Appendix. Conformer populations and conformational heat capacity in a two-state model of methylcyclohexane

Problem

Methylcyclohexane vapour is modelled as a gas in which each molecule occupies one of two chair conformers: A, with the methyl group equatorial, or B, with the methyl group axial. The conformers interconvert by the reaction A ⇌ B. The model rests on three premises.

1. The gas is ideal and obeys Boltzmann statistics, and the number of molecules N is large enough for Stirling's formula.

2. Within each conformer, translation, rotation and vibration are independent. Translation and rotation are classical, the rotor is rigid, and every vibration, including the methyl torsion, is harmonic. Each conformer has one nondegenerate electronic level. The nuclear spin factor is the same for both and is omitted.

3. The composition takes its equilibrium value at each temperature, unless it is called frozen.

The following data are assumed parameters, so all numerical results belong to the model.

The lowest level of B lies ΔE₀ = 7.5 kJ/mol above the lowest level of A. This difference includes the zero-point energies.

The principal moments of inertia I₁, I₂, I₃ are 120, 230 and 320 amu Å² for A, and 140, 200 and 260 amu Å² for B. Both symmetry numbers are σ = 1.

The two conformers have the same vibrational wavenumbers except for one mode, which has ν̃_A = 150 cm⁻¹ in A and ν̃_B = 180 cm⁻¹ in B.

The constants needed are R = 8.3145 J/(mol K) and hc/k = 1.4388 cm K, where k is the Boltzmann constant. The pressure p is arbitrary within premise 1.

(a) Derive the equilibrium constant K, show that the composition does not depend on pressure, and find the populations at 300 K.

(b) Show that the equilibrium mixture behaves as a single ideal gas, and find its Gibbs energy relative to pure A at 300 K.

(c) Derive the enthalpy, entropy and heat capacity of the mixture relative to pure A, and evaluate them at 300 K. Tabulate the axial population and the conformational heat capacity from 200 K to 600 K.

(d) Locate the maximum of the conformational heat capacity.

(e) Find how much more heat the mixture takes up than pure A when both are warmed from 200 K to 600 K at constant pressure.

Solution

The quantities G, H, S, C and the chemical potentials μ are molar. A subscript J, standing for A or B, on G, H, S or C denotes the pure conformer at the temperature and total pressure of the mixture, and Δ means B minus A. The energy zero is the lowest level of A, so the lowest levels lie at E_A = 0 and E_B = ΔE₀. Each molecular partition function q_J is counted from the lowest level of its own conformer. The numbers of molecules are n_A and n_B, with n_A + n_B = N, and the mole fractions are x_J = n_J/N.

(a) Equilibrium constant and populations

By premise 2, the partition function of a molecule of mass m in a volume V is a product of translational, rotational and vibrational factors:

q_J = V(2πmkT/h²)^(3/2) × (√π/σ)(8π²kT/h²)^(3/2)(I₁I₂I₃)^(1/2) × ∏ᵢ 1/[1 − exp(−θᵢ/T)].   (1)

Here θᵢ = hcν̃ᵢ/k is the vibrational temperature of mode i, and the moments and modes are those of conformer J. The ratio q_J/V is a function of temperature alone.

With the abbreviation w = exp(−ΔE₀/RT), the canonical partition function at fixed composition is

Q(n_A, n_B) = (q_A)^(n_A) (q_B w)^(n_B)/(n_A! n_B!).   (2)

Differentiating the Helmholtz energy −kT ln Q with respect to n_J at fixed T and V, with ln n! = n ln n − n, gives the chemical potential per mole as μ_J = E_J − RT ln(q_J/n_J). Substituting n_J = x_J N and N = pV/kT separates the composition from the pressure:

μ_J = G_J + RT ln x_J,   with   G_J = E_J − RT ln[(q_J/V)(kT/p)].   (3)

Equilibrium requires μ_A = μ_B, and therefore

K = x_B/x_A = exp(−ΔG/RT) = (q_B/q_A) exp(−ΔE₀/RT).   (4)

The factor kT/p cancels in ΔG because the reaction conserves the number of molecules. Thus K depends on temperature alone, and so do the populations, which follow from x_A + x_B = 1:

x_A = 1/(1 + K),   x_B = K/(1 + K).   (5)

The conformers have the same mass, so their translational factors cancel in q_B/q_A, as do the factors of all shared vibrations. With θ_A and θ_B denoting the vibrational temperatures of the one mode that differs,

K = r (z_B/z_A) exp(−ΔE₀/RT),   (6)

r = [(I₁I₂I₃)_B/(I₁I₂I₃)_A]^(1/2),   z_J = 1/[1 − exp(−θ_J/T)].

The data give r = 0.9079, θ_A = 215.8 K and θ_B = 259.0 K. At 300 K the thermal energy is RT = 2.494 kJ/mol, so ΔE₀/RT = 3.007. The vibrational factors are z_A = 1.950 and z_B = 1.729. Hence

K = 0.9079 × 0.8871 × 0.04945 = 0.03983.

The gas is 96.17 % equatorial and 3.83 % axial. Both r and z_B/z_A are less than 1, so rotation and vibration each lower K below the value of the energy factor w. The difference in Gibbs energy is ΔG = −RT ln K = 8.040 kJ/mol.

(b) The mixture as one species

When the conformers interconvert, N is fixed but n_B takes every value from 0 to N. Summing equation (2) over n_B with the binomial theorem gives

Q = q^N/N!,   with   q = q_A + q_B exp(−ΔE₀/RT) = q_A(1 + K).   (7)

This is the partition function of a single ideal gas whose molecules have the levels of both conformers. Since q is proportional to V, the equation of state is pV = NkT. Adding pV to the Helmholtz energy −NkT[ln(q/N) + 1] gives, per mole, G = −RT ln(q/N). The same expression with q_A in place of q is G_A, so

G = G_A − RT ln(1 + K).   (8)

Because x_A = 1/(1 + K), equation (8) is the same as G = G_A + RT ln x_A = μ_A. The molar Gibbs energy of the single species therefore equals the common chemical potential of the two conformers. Since K is positive, G lies below G_A even when B is the conformer of higher energy. At 300 K,

G − G_A = −(2494 J/mol) × 0.03905 = −97.4 J/mol.

The probability of a given composition is the ratio of expression (2) to expression (7):

P(n_B) = [N!/(n_A! n_B!)] (1/(1 + K))^(n_A) (K/(1 + K))^(n_B).

This is a binomial distribution. With x_A and x_B from now on denoting the equilibrium values (5), its mean is N x_B and its variance is

var(n_B) = N x_A x_B = N K/(1 + K)².   (9)

(c) Enthalpy, entropy and heat capacity

The Gibbs–Helmholtz relation is H = −T² ∂(G/T)/∂T at constant p. In equation (3), translation, rotation and the factor kT/p together contribute T⁴ to the argument of the logarithm, so

H_J = E_J + 4RT + R Σᵢ θᵢ/[exp(θᵢ/T) − 1].

The term 4RT and the shared modes cancel in the difference between the conformers:

ΔH = ΔE₀ + Rθ_B/[exp(θ_B/T) − 1] − Rθ_A/[exp(θ_A/T) − 1].   (10)

A further derivative with respect to T gives

ΔCₚ = R[f(θ_B/T) − f(θ_A/T)],   with   f(y) = y² exp(y)/[exp(y) − 1]².   (11)

Applied to ΔG = −RT ln K, the Gibbs–Helmholtz relation gives the van 't Hoff equation, d ln K/dT = ΔH/RT². Equation (5) gives dx_B/d ln K = x_A x_B, and the chain rule then yields

dx_B/dT = x_A x_B ΔH/RT².   (12)

Applied to equation (8), the same relation gives the enthalpy of the mixture:

H = H_A + RT² [K/(1 + K)] d ln K/dT = H_A + x_B ΔH.   (13)

The entropy S = (H − G)/T is then S_A + x_B ΔH/T + R ln(1 + K). Substituting ΔH/T = ΔS − R ln K, with K = x_B/x_A and 1 + K = 1/x_A, turns this into

S = S_A + x_B ΔS − R(x_A ln x_A + x_B ln x_B).   (14)

The last term is the ideal entropy of mixing of the two conformers.

In equation (13) both ΔH and x_B depend on temperature. Differentiating and using equation (12) gives

Cₚ = Cₚ,A + x_B ΔCₚ + C_conf,   (15)

C_conf = ΔH dx_B/dT = R (ΔH/RT)² K/(1 + K)².   (16)

The first two terms of equation (15) add up to x_A Cₚ,A + x_B Cₚ,B, which is the heat capacity of the mixture with its composition frozen. The conformational heat capacity C_conf is the excess over this frozen value, and it accounts for the heat that shifts the equilibrium. It cannot be negative, whatever the sign of ΔH. By equation (9) it can be written as R(ΔH/RT)² var(n_B)/N, so it is proportional to the equilibrium fluctuation of the axial population.

The molar internal energy is H − RT for both the frozen and the equilibrium gas, and neither H nor x_B depends on volume. The same C_conf therefore appears in the heat capacity at constant volume, Cₚ − R.

At 300 K, equation (10) gives

ΔH = (7500 + 1571 − 1704) J/mol = 7.367 kJ/mol,

so that ΔH/RT = 2.953 and ΔS = (ΔH − ΔG)/T = −2.24 J/(mol K). Equation (13) gives H − H_A = 282 J/mol. In equation (14), the term x_B ΔS is -0.086 J/(mol K) and the entropy of mixing is 1.351 J/(mol K), which makes S − S_A = 1.265 J/(mol K). The combination (H − H_A) − T(S − S_A) equals −97.4 J/mol, in agreement with part (b).

The conformational heat capacity is

C_conf = 8.314 J/(mol K) × (2.953)² × 0.03683 = 2.67 J/(mol K).

Equation (11) gives ΔCₚ = −0.148 J/(mol K), so the total excess over pure A is Cₚ − Cₚ,A = 2.666 J/(mol K).

Equations (5), (6), (10), (11) and (16) give the following values, with ΔH in kJ/mol and the last two columns in J/(mol K).

T (K)     x_B (%)     ΔH     C_conf     x_B ΔCₚ
200     0.90     7.388     1.46     -0.0028
300     3.83     7.367     2.67     -0.0057
400     7.69     7.356     2.89     -0.0066
500     11.47     7.349     2.64     -0.0064
600     14.82     7.344     2.27     -0.0058

In every row the magnitude of x_B ΔCₚ is less than one hundredth of C_conf. The axial population rises from row to row, whereas C_conf passes through a maximum.

(d) The maximum

Let u = ΔH/RT, so that C_conf = R u² x_A x_B. The logarithmic derivatives of the two temperature-dependent factors are

T d ln(u²)/dT = 2ΔCₚ/(Ru) − 2,

T d ln(x_A x_B)/dT = (1 − 2x_B)u,

where the second follows from equation (12). At the maximum their sum vanishes:

(1 − 2x_B)u = 2 − 2ΔCₚ/(Ru).   (17)

Solving equation (17) numerically between 200 K and 600 K, with x_B, ΔH and ΔCₚ taken from equations (5), (6), (10) and (11), gives T_max = 379.6 K. At this temperature u = 2.331, the axial population is 6.89 %, and C_conf = 2.897 J/(mol K). The maximum occurs well short of equal populations, where x_A x_B would be largest, because the factor u² falls as the temperature rises.

A simpler condition follows under the additional premise that ΔH and ΔS are constant, so that ΔCₚ = 0. With s = ΔS/R, the equilibrium constant is K = exp(s − u), and 1 − 2x_B = (1 − K)/(1 + K) = tanh[(u − s)/2]. Equation (17) becomes

u tanh[(u − s)/2] = 2.   (18)

For negative s and positive u, the left side increases monotonically from zero without bound, so there is a single positive root u*. At this root 1 − 2x_B = 2/u*, which gives x_A x_B = (1 − 4/u*²)/4. The position and height of the maximum are then

T* = ΔH/(Ru*),   C* = R(u*²/4 − 1).   (19)

Fixing ΔH and ΔS at their values for 300 K gives s = −0.270, u* = 2.323, T* = 381.4 K and C* = 2.906 J/(mol K). These differ from the results of equation (17) by 0.45 % in temperature and 0.29 % in height.

The full model and the approximation of constant ΔH and ΔS are compared in the plot of C_conf against temperature, both from equation (16), with the approximation holding ΔH = 7.367 kJ/mol and ΔS = −2.24 J/(mol K), their values at 300 K. The two curves nearly coincide over the whole range shown, not only at the maximum. Both rise steeply as the axial conformer becomes populated, peak near T_max = 379.6 K, and fall more slowly as the decrease of u² outweighs the growth of x_A x_B.

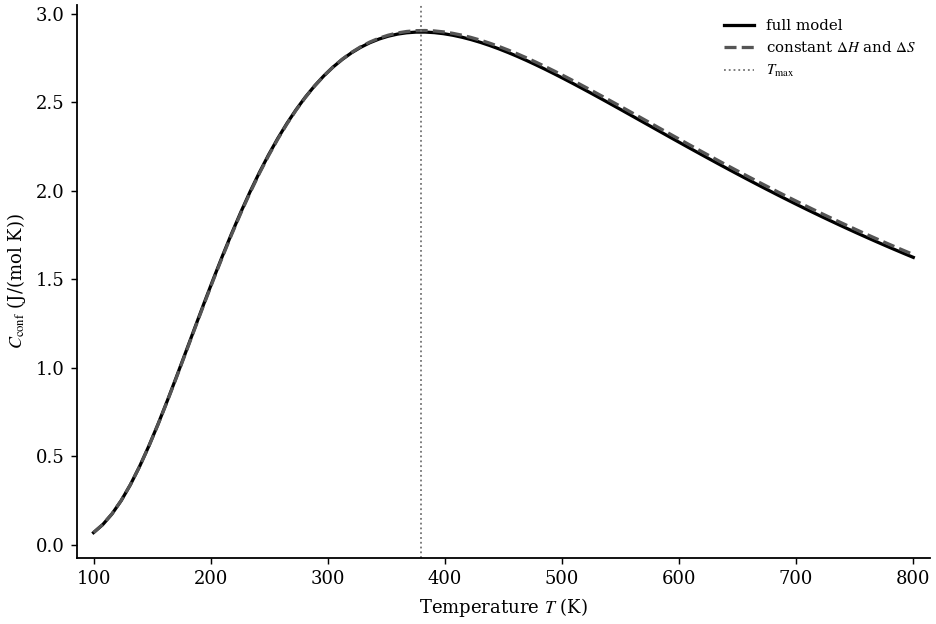

(e) Heat taken up on warming

At constant pressure the heat absorbed equals the change in enthalpy. By equation (13), the extra heat taken up by one mole of the mixture between T₁ = 200 K and T₂ = 600 K is the change in x_B ΔH. By equation (15) it is also an integral of the excess heat capacity:

(x_B ΔH) at T₂ − (x_B ΔH) at T₁ = ∫ (C_conf + x_B ΔCₚ) dT,   (20)

with the integral running from T₁ to T₂. The left side is

1088.4 J/mol − 66.5 J/mol = 1022.0 J/mol.

On the right side, numerical integration gives 1024.3 J/mol from C_conf and -2.3 J/mol from x_B ΔCₚ, with the same sum. The equilibrium mixture of the model thus takes up 1.02 kJ/mol more heat than the pure equatorial conformer, while its axial population rises from 0.90 % to 14.82 %.